\section*{Damping range and PPP parameters of a polyene from two SCF runs}

\subsection*{Model and data}

Consider an infinite polyene with one $\pi$ orbital and one $\pi$ electron per carbon atom, and two atoms, A and B, per cell. In Pariser--Parr--Pople (PPP) theory the orbitals are orthonormal and differential overlap is set to zero. The resonance integrals are $-b_1$ within a cell and $-b_2$ between cells. We assume a repulsion $U$ on one atom, $V\ge 0$ between neighbours, and none at larger distances. The spin-summed density matrix $P$ is restricted to be real, closed-shell and periodic with the cell. All results refer to this model and this class of densities.

With zero site energies and unit core charges, the Fock matrix is
\begin{equation}
F_{jj}=\tfrac12 UP_{jj}+V\sum_{l=j\pm1}(P_{ll}-1),\qquad
F_{j,j+1}=-b_i-\tfrac12 VP_{j,j+1}\equiv -t_i ,
\label{fock}
\end{equation}
where $i=1,2$ labels the type of bond. It depends on three numbers $x=(q,p_1,p_2)$: the charge transfer $q$, defined by $P_{AA}=1+q$ and $P_{BB}=1-q$, and the two bond orders $p_i=P_{j,j+1}$. Filling the lower band of $F$ gives a new density $f(x)$. Static damping of the self-consistent field (SCF) iteration mixes in a fixed fraction $a>0$ of it:
\begin{equation}
x_{n+1}=(1-a)\,x_n+a\,f(x_n).
\end{equation}

The following data are made for the exercise and rounded. Two runs converge to the same solution, with $q=0$, $t_1=2.900$ eV and $t_2=2.600$ eV. Late in each run, successive changes obey $x_{n+1}-x_n=r\,(x_n-x_{n-1})$ with these ratios:
\begin{center}
\begin{tabular}{ccc}
& mixing fraction & ratio \\ \hline
run 1 & $a_1=0.30$ & $r_1=0.821$ \\
run 2 & $a_2=0.80$ & $r_2=-0.795$
\end{tabular}
\end{center}
Each ratio has a standard error $\sigma_r=0.003$ and each $t_i$ a standard error of 0.005 eV, all independent. The mixing fractions carry no error. We assume that both starting errors contain every mode of the iteration.

Your task is to find the admissible range of $a$, its optimum, and the parameters $U$, $V$, $b_1$, $b_2$. Answer each question before reading on.

\subsection*{Step 1: the admissible range}

Let $e_n$ be the deviation of $x_n$ from the solution and $J$ the Jacobian of $f$ there. As shown below, $J$ is symmetric, so it has real eigenvalues $L$ and a complete set of eigenvectors, the modes. To first order in $e_n$,
\begin{equation}
e_{n+1}=[(1-a)I+aJ]\,e_n ,
\end{equation}
so each step multiplies a mode by
\begin{equation}
\lambda(L)=1-a(1-L).
\label{mult}
\end{equation}

\begin{quote}
\textbf{Predict.} Which can a small $a$ repair: a mode with $L<-1$, or one with $L>1$?
\end{quote}

The linearised iteration converges from every start if and only if $|\lambda|<1$ for all modes, that is, $0<a(1-L)<2$. For $L\ge1$ the left inequality fails whatever positive $a$ is chosen. The right inequality can be met by lowering $a$, and it is tightest for the lowest $L$. The conditions are therefore
\begin{equation}
L_{\max}<1,\qquad 0<a<a_c=\frac{2}{1-L_{\min}} .
\end{equation}

\subsection*{Step 2: the optimum}

Write $g_1=1-L_{\max}$ and $g_2=1-L_{\min}$, with $0<g_1\le g_2$. Since $\lambda$ increases with $L$, the convergence rate, defined as the largest $|\lambda|$, is
\begin{equation}
\rho(a)=\max\,(1-ag_1,\;ag_2-1).
\label{rate}
\end{equation}

\begin{quote}
\textbf{Predict.} How are the two extreme multipliers related when $\rho$ is smallest?
\end{quote}

The first entry falls with $a$ and the second rises, so the minimum lies where they cross. There the extreme multipliers are equal in size and opposite in sign, and
\begin{equation}
a_*=\frac{2}{g_1+g_2}=\frac{2}{2-L_{\min}-L_{\max}},\qquad
\rho_*=\frac{\kappa-1}{\kappa+1},\qquad
\kappa=\frac{g_2}{g_1}=\frac{1-L_{\min}}{1-L_{\max}} .
\end{equation}

\subsection*{Step 3: from ratios to eigenvalues}

\begin{quote}
\textbf{Predict.} Which eigenvalue does each run reveal?
\end{quote}

The changes $x_{n+1}-x_n$ obey the same linear recursion as $e_n$, so $r$ is the multiplier of largest magnitude. If positive, it belongs to $L_{\max}$; if negative, to $L_{\min}$. Inverting Eq.~\eqref{mult} gives
\begin{equation}
g_1=\frac{1-r_1}{a_1},\qquad g_2=\frac{1-r_2}{a_2},
\label{inv}
\end{equation}
and hence $L_{\max}=0.403$, $L_{\min}=-1.244$ and $\kappa=3.76$. Because $L_{\min}<-1$, the solution is unstable under the undamped iteration, $a=1$. The admissible range ends at $a_c=0.891$, and the optimum $a_*=0.704$ gives $\rho_*=0.580$. The optimum lies between $a_1$ and $a_2$, as the signs of the two ratios require.

The size $|\lambda|$ of the multiplier is plotted against $a$ for the two extreme modes, $L_{\max}=0.403$ and $L_{\min}=-1.244$, with the ratios $|r_1|$ and $|r_2|$ of the two runs as points. The higher of the two curves is the rate $\rho(a)$, which is smallest where they cross at $a_*$; the runs lie on opposite sides of this crossing, so each reveals a different mode. The curve for $L_{\min}$ returns to $|\lambda|=1$ at $a_c$, beyond which that mode grows.

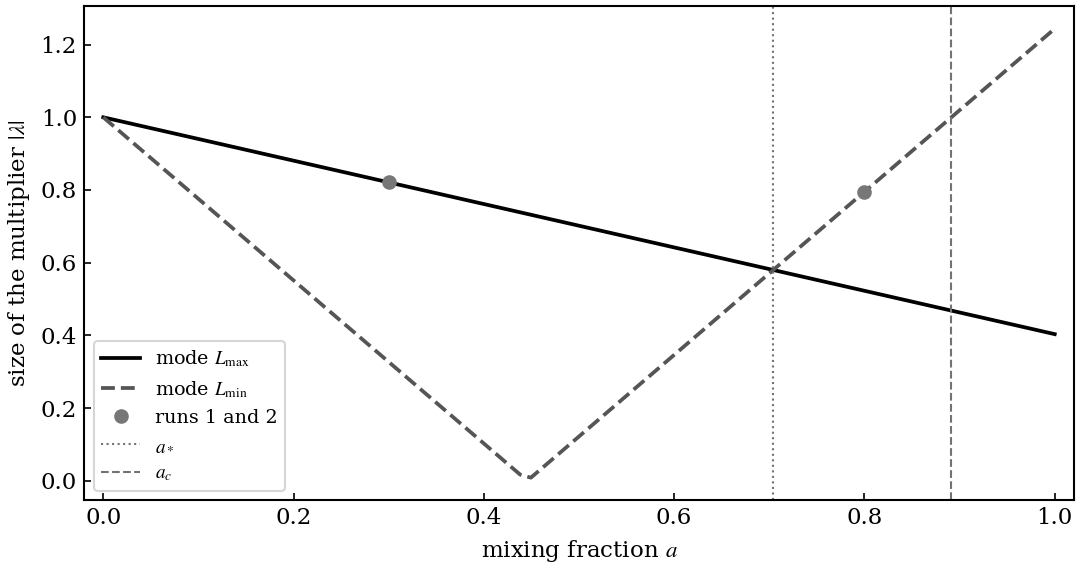

\subsection*{Step 4: the Jacobian of the polyene}

Let $k$ be the Bloch phase per cell. After the constant $U/2$ is removed from the diagonal, Eq.~\eqref{fock} becomes
\begin{equation}
F(k)=\begin{pmatrix}\Delta&-z\\-z^*&-\Delta\end{pmatrix},\qquad
z=t_1+t_2e^{-ik},\qquad
\Delta=2\left(\tfrac14U-V\right)q,\qquad
t_i=b_i+\tfrac12Vp_i .
\end{equation}
The bands are $\pm E$ with $E^2=\Delta^2+t_1^2+t_2^2+2t_1t_2\cos k$, and $E>0$ because $t_1\ne t_2$. Double occupation of the lower band gives $P(k)=I-F(k)/E$. With $\langle\cdot\rangle=\pi^{-1}\int_0^\pi(\cdot)\,dk$, the new density is
\begin{equation}
f=\left(-\Big\langle\frac{\Delta}{E}\Big\rangle,\;
\Big\langle\frac{t_1+t_2\cos k}{E}\Big\rangle,\;
\Big\langle\frac{t_2+t_1\cos k}{E}\Big\rangle\right).
\label{map}
\end{equation}

\begin{quote}
\textbf{Predict.} At $\Delta=0$, what happens to $f$ when $t_1$ and $t_2$ are scaled by a common factor? Which eigenvalue of $J$ follows?
\end{quote}

Nothing changes, so one eigenvalue is zero. Moreover, the first component of $f$ is odd in $\Delta$ and the others are even, so charge and bond orders decouple at $\Delta=0$. Differentiation there gives
\begin{equation}
J=\begin{pmatrix}
-2(\tfrac14U-V)\chi_q&0&0\\
0&\tfrac12VCt_2^2&-\tfrac12VCt_1t_2\\
0&-\tfrac12VCt_1t_2&\tfrac12VCt_1^2
\end{pmatrix},\qquad
\chi_q=\Big\langle\frac1E\Big\rangle,\qquad
C=\Big\langle\frac{\sin^2k}{E^3}\Big\rangle .
\end{equation}
This matrix is symmetric. Its bond block has the null vector $(t_1,t_2)$, so the block's other eigenvalue equals its trace. Besides zero, the eigenvalues are thus
\begin{equation}
L_q=-2\left(\tfrac14U-V\right)\chi_q,\qquad
L_p=V\chi_p,\qquad
\chi_p=\tfrac12(t_1^2+t_2^2)\,C .
\end{equation}

\subsection*{Step 5: the parameters}

\begin{quote}
\textbf{Predict.} Is the alternating mode of run 2 a charge mode or a bond mode?
\end{quote}

Since $V\ge0$ and $\chi_p>0$, $L_p$ cannot be negative. Hence $L_{\min}=L_q$, the charge mode, and $L_{\max}=L_p$. Solving for the parameters,
\begin{equation}
V=\frac{L_{\max}}{\chi_p},\qquad
U=4\left(V-\frac{L_{\min}}{2\chi_q}\right),\qquad
b_i=t_i-\tfrac12Vp_i .
\label{par}
\end{equation}
Quadrature at the given $t_i$ yields $\chi_q=0.4974$ eV$^{-1}$ and $\chi_p=0.2685$ eV$^{-1}$, and Eq.~\eqref{map} yields $p_1=0.749$ and $p_2=0.519$. The model's parameters are then $U=11.01$ eV, $V=1.50$ eV, $b_1=2.338$ eV and $b_2=2.210$ eV.

\subsection*{Step 6: how the errors carry through}

\begin{quote}
\textbf{Predict.} The two ratios are equally precise. Are the two eigenvalues?
\end{quote}

We work to first order in the data errors and add independent contributions in quadrature. Equation~\eqref{inv} gives $dg_i=-dr_i/a_i$, so the more strongly damped run fixes its eigenvalue less precisely. The standard errors are $\sigma_r/a_1=0.010$ for $L_{\max}$ and $\sigma_r/a_2=0.0037$ for $L_{\min}$. Differentiating the results of Steps 1 and 2,
\begin{equation}
da_c=-\tfrac12a_c^2\,dg_2,\qquad
da_*=-\tfrac12a_*^2\,(dg_1+dg_2),\qquad
d\rho_*=\tfrac12a_*^2\,(g_1\,dg_2-g_2\,dg_1).
\end{equation}
Therefore $a_c=0.8914\pm0.0015$, $a_*=0.7041\pm0.0026$ and $\rho_*=0.5799\pm0.0056$. By Eq.~\eqref{rate}, $\rho$ has slope $-g_1$ below $a_*$ and $g_2$ above it. Overshooting the optimum thus raises $\rho$ by $\kappa$ times as much as undershooting it by the same amount.

The PPP parameters also inherit the errors of the $t_i$. From Eq.~\eqref{par},
\begin{equation}
\begin{aligned}
dV&=\frac{dr_1}{a_1\chi_p}-V\,\frac{d\chi_p}{\chi_p},\\
dU&=4\left(dV-\frac{dr_2}{2a_2\chi_q}+\frac{L_{\min}}{2\chi_q^2}\,d\chi_q\right),\\
db_i&=dt_i-\tfrac12p_i\,dV-\sum_{l=1}^{2}J_{p_ip_l}\,dt_l ,
\end{aligned}
\end{equation}
where $J_{p_ip_l}$ is the bond block of $J$. With $w=t_1+t_2\cos k$,
\begin{equation}
\frac{\partial\chi_q}{\partial t_1}=-\Big\langle\frac{w}{E^3}\Big\rangle,\qquad
\frac{\partial\chi_p}{\partial t_1}=t_1C-\tfrac32(t_1^2+t_2^2)\Big\langle\frac{w\sin^2k}{E^5}\Big\rangle ,
\end{equation}
and exchanging $t_1$ and $t_2$ gives the derivatives with respect to $t_2$. Raising one datum by its standard error shifts the parameters as follows, in meV:
\begin{center}
\begin{tabular}{lrrrr}
datum & $U$ & $V$ & $b_1$ & $b_2$ \\ \hline
$r_1$ & $149.0$ & $37.2$ & $-13.9$ & $-9.7$ \\
$r_2$ & $-15.1$ & $0$ & $0$ & $0$ \\
$t_1$ & $67.5$ & $11.2$ & $-0.1$ & $-1.9$ \\
$t_2$ & $-54.1$ & $-9.6$ & $4.6$ & $6.4$ \\ \hline
standard error & $172.9$ & $40.0$ & $14.7$ & $11.7$
\end{tabular}
\end{center}

\begin{quote}
\textbf{Predict.} Which run would you repeat to sharpen $U$ and $V$, and with what mixing fraction?
\end{quote}

The largest contribution to both errors comes from $r_1$, and at fixed $\sigma_r$ it scales as $1/a_1$. Repeat run 1 with a larger fraction, but keep it below $a_*$: above $a_*$ the charge mode dominates, and the ratio measures $L_{\min}$ instead of $L_{\max}$.